CRACK CREEP AFTER BLADE INSERTION IN HUMID AIR: SOLUTION KEY

Question

A blade is pushed between two bonded silicon wafers and then held still. Humid air lets the crack ahead of the blade grow slowly.
(a) Find the energy release rate G as a function of the crack length L.
(b) Find L(t) when the crack speed follows v = B G^m.
(c) Find the apparent bond energy as a function of time and its late-time law.
(d) Determine how much of the starting crack length survives in a late reading.
(e) Evaluate the reading after 24 hours at 45 percent relative humidity.

Premises and conventions

P1. Both wafers have a (001) surface and thickness w. The blade has thickness b and enters along [110]. The crack front is straight and perpendicular to [110]. L is the distance from the line where the blade touches the wafers to the crack tip. The blade stays fixed from t = 0 on.

P2. Each separated wafer part (an "arm") is a slender, linearly elastic plate with small slopes. It is clamped at the crack tip, and its strain along the crack front is zero. Bending is its only store of energy. The blade exerts a normal force on each arm, without friction and without a moment. The bond layer stores no elastic energy.

P3. The arms are in elastic equilibrium at every L, and their kinetic energy is set to zero.

P4. The crack speed is v = dL/dt = B G^m, with constants B > 0 and m > 0 that belong to one fixed temperature and humidity. The law holds for every G passed through during the creep. The crack does not heal.

P5. At t = 0 the crack length is L₀ > 0.

G is the elastic energy released per unit area of new crack. The apparent bond energy W_app is the value of G computed from the momentary crack length, as if the crack were at rest in equilibrium. It counts the energy per unit bonded area; the energy per created surface is half of it.

Solution to (a): energy release rate

Step 1. Plate modulus. Let ε be the strain along [110] and ζ the strain along [001]. The strain along the crack front is zero by P2. A pure strain ε along [110] has, in the cubic crystal axes, the components ε_xx = ε_yy = ε/2 and the engineering shear γ_xy = ε. The elastic energy density of a cubic crystal is

u = ½C₁₁(ε_xx² + ε_yy² + ζ²) + C₁₂(ε_xx ε_yy + ε_xx ζ + ε_yy ζ) + ½C₄₄γ_xy².

Inserting the components gives

u = ¼(C₁₁ + C₁₂ + 2C₄₄)ε² + C₁₂εζ + ½C₁₁ζ².

The wafer faces are free in the slender-plate description, so the stress along [001] vanishes:

∂u/∂ζ = C₁₂ε + C₁₁ζ = 0, hence ζ = −(C₁₂/C₁₁)ε.

Substitution gives u = ½E′ε² with

E′ = ½(C₁₁ + C₁₂ + 2C₄₄) − C₁₂²/C₁₁.   (1)

Step 2. Bending stiffness. At height z from the middle plane of an arm, bending with deflection y(x) produces a strain of magnitude |z y″|. The energy per unit area of plate is therefore

∫ ½E′z²(y″)² dz from −w/2 to w/2 = ½D(y″)², with D = E′w³/12.   (2)

Step 3. Shape of an arm. Let x run from the crack tip (x = 0) to the blade (x = L). No load acts between these points, so D y⁗ = 0 and y is a cubic polynomial. The clamp requires y(0) = y′(0) = 0. The absence of a moment at the blade requires y″(L) = 0. With y(L) = δ these four conditions give

y = δ(3Lx² − x³)/(2L³), y″ = 3δ(L − x)/L³.

Beyond the blade the arms carry no load, remain straight and store no energy.

Step 4. Stored energy. Per unit width, one arm holds

½D ∫ (y″)² dx from 0 to L = ½D · (9δ²/L⁶) · (L³/3) = 3Dδ²/(2L³).

The arms are identical, so each is deflected by δ = b/2. The energy of both is

U = 2 · 3D(b/2)²/(2L³) = 3Db²/(4L³) = E′w³b²/(16L³).

Step 5. Release rate. The blade does no work while the crack advances, because its opening b is fixed and the contact is frictionless. The energy released per unit area is then the loss of stored energy:

G = −dU/dL = K/L⁴, with K = 3E′w³b²/16.   (3)

The fourth power arises from one differentiation of an energy proportional to L⁻³.

Solution to (b): crack length

Step 6. Equation of motion. Inserting (3) into P4 gives

dL/dt = B(K/L⁴)^m = B K^m L^(−4m).

The right-hand side is positive, so L increases and G decreases.

Step 7. Integration. Multiplying by L^(4m) separates the variables:

L^(4m) dL = B K^m dt.

Integration from L₀ to L on the left and from 0 to t on the right gives

[L^(4m+1) − L₀^(4m+1)]/(4m+1) = B K^m t.

The division is permitted because m > 0 makes 4m + 1 positive. Hence

L^(4m+1) = L₀^(4m+1) + (4m+1) B K^m t.   (4)

Step 8. Scaled form. Define the starting release rate G₀ = K/L₀⁴ and the starting speed v₀ = B G₀^m. Then B K^m = v₀L₀^(4m). Dividing (4) by L₀^(4m+1) gives

L = L₀(1 + t/τ)^(1/(4m+1)), with τ = L₀/[(4m+1)v₀].   (5)

The time τ marks the change from the early to the late regime. For t much shorter than τ, expansion of (5) to first order gives L = L₀ + v₀t, which is growth at the starting speed.

Differentiating (5) gives the speed at any time:

v = L/[(4m+1)(t + τ)].   (6)

Solution to (c): apparent bond energy

Step 9. Full time dependence. By definition W_app = K/L⁴, and (5) turns this into

W_app = G₀(1 + t/τ)^(−p), with p = 4/(4m+1).   (7)

Step 10. Late times. Factoring t/τ out of the bracket gives

W_app = G₀(t/τ)^(−p) · (1 + τ/t)^(−p).

The last factor tends to 1 as t/τ grows without limit. Therefore

W_app → W_late = G₀(t/τ)^(−p), proportional to t^(−4/(4m+1)).   (8)

The difference from this law can be bounded. The function (1 + s)^(−p) is convex for s > 0 and lies above its tangent at s = 0, which is 1 − ps. With s = τ/t this gives

1 − pτ/t < W_app/W_late < 1.   (9)

Step 11. Late law in the original constants. Dropping L₀^(4m+1) from (4) and inserting the result into K/L⁴ gives

W_late = K · [(4m+1)B K^m t]^(−p) = K^(1/(4m+1)) · [(4m+1)B t]^(−p),   (10)

because the exponents of K add up to 1 − 4m/(4m+1) = 1/(4m+1). The starting length has dropped out. The growth constant and the time enter as the product Bt, so a tenfold B at unchanged m lowers the late reading by the same factor as a tenfold waiting time, namely 10^(−p).

Step 12. Logarithmic slope. From (7),

−d ln W_app/d ln t = p · t/(t + τ).   (11)

The slope rises from 0 at t = 0 towards p. On a plot of ln W_app against ln t, the late part is a straight line of slope −p. A measured late slope of magnitude p gives the growth exponent m = 1/p − 1/4.

Solution to (d): memory of the starting length

Step 13. Keep B, K, m and t fixed and differentiate (4) with respect to L₀:

(4m+1)L^(4m) dL = (4m+1)L₀^(4m) dL₀.

Division by (4m+1)L^(4m+1) gives

d ln L/d ln L₀ = (L₀/L)^(4m+1) = 1/(1 + t/τ).   (12)

Since W_app = K/L⁴ and G₀ = K/L₀⁴ at the same K, the same factor relates their relative changes:

d ln W_app/d ln G₀ = 1/(1 + t/τ).   (13)

A small relative change of the starting value is thus reduced by the factor 1 + t/τ in the later reading. Reconstructing G₀ from that reading multiplies a small relative reading error by the same factor.

Solution to (e): reading after 24 hours

Data. Each wafer is 0.725 mm thick and the blade is 0.1 mm thick. The crack length at t = 0 is L₀ = 16 mm. The pair stays at 45 percent relative humidity and constant temperature for 24 hours.

The compiled stiffnesses of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated).

The bond is a model interface. Its growth exponent at this humidity is assumed to be m = 15. Its crack speed is assumed to be 0.001 mm/s at an assumed reference release rate G_ref = 1.5 J/m². These values fix B = v_ref/G_ref^m, where v_ref is the stated reference speed.

Elastic part. Equation (1) gives E′ = 170 GPa. Equation (3) gives K = 1.21 × 10⁻⁷ J m² and

G₀ = K/L₀⁴ = 1.85 J/m².

Growth part. The starting speed is

v₀ = v_ref(G₀/G_ref)^m = 0.0231 mm/s.

From (5), τ = 11.4 s. The waiting time corresponds to t/τ = 7610.

Reading. Equations (5) and (7) give

L = 18.5 mm,
W_app = 1.03 J/m².

The apparent bond energy has fallen by 44.3 percent from its value at t = 0. The crack still moves, at the speed 3.51 × 10⁻⁶ mm/s given by (6).

Late-time check. The exponent is p = 4/(4m+1) = 0.0656. By (9), the relative difference between W_app and the late law is below pτ/t = 8.6 × 10⁻⁶. A tenfold longer time multiplies the late law by 10^(−p) = 0.860.

Memory check. By (13), a small relative change of G₀ appears in the reading multiplied by 1.3 × 10⁻⁴.

Time t is varied in a plot of W_app from (7) for the starting lengths L₀ = 15, 16 and 17 mm, with m = 15, B and the wafer and blade thicknesses held fixed. Each curve leaves its own starting plateau and joins the same late law (8), a straight line on the logarithmic axes. At the marked reading time of 24 hours the three curves practically coincide.

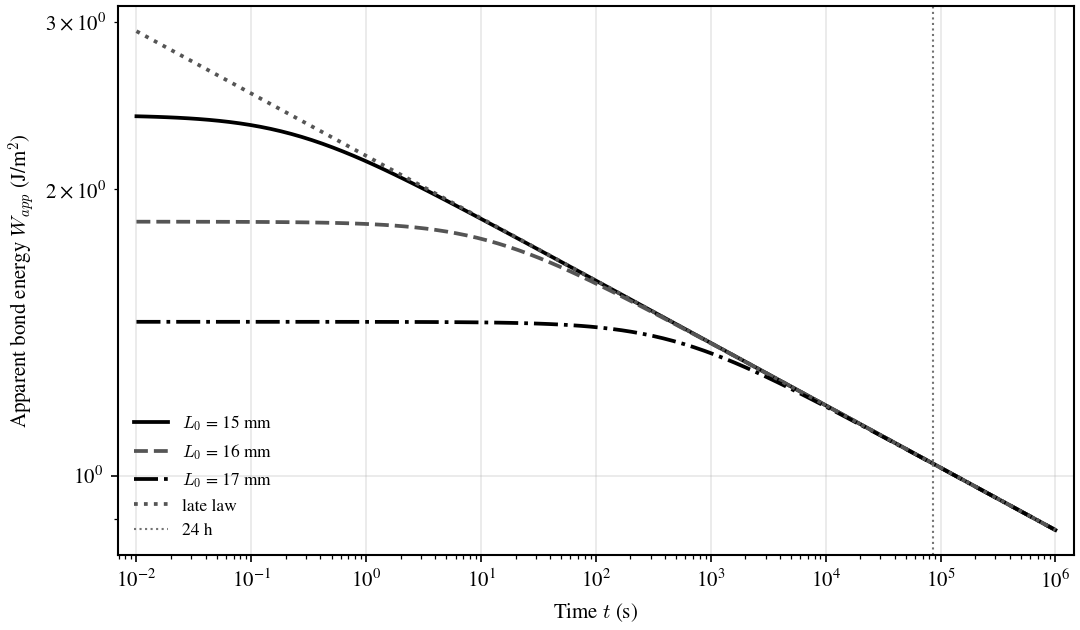

Result for the model interface: after 24 hours at 45 percent relative humidity, the apparent bond energy is 1.03 J/m², compared with 1.85 J/m² at the start.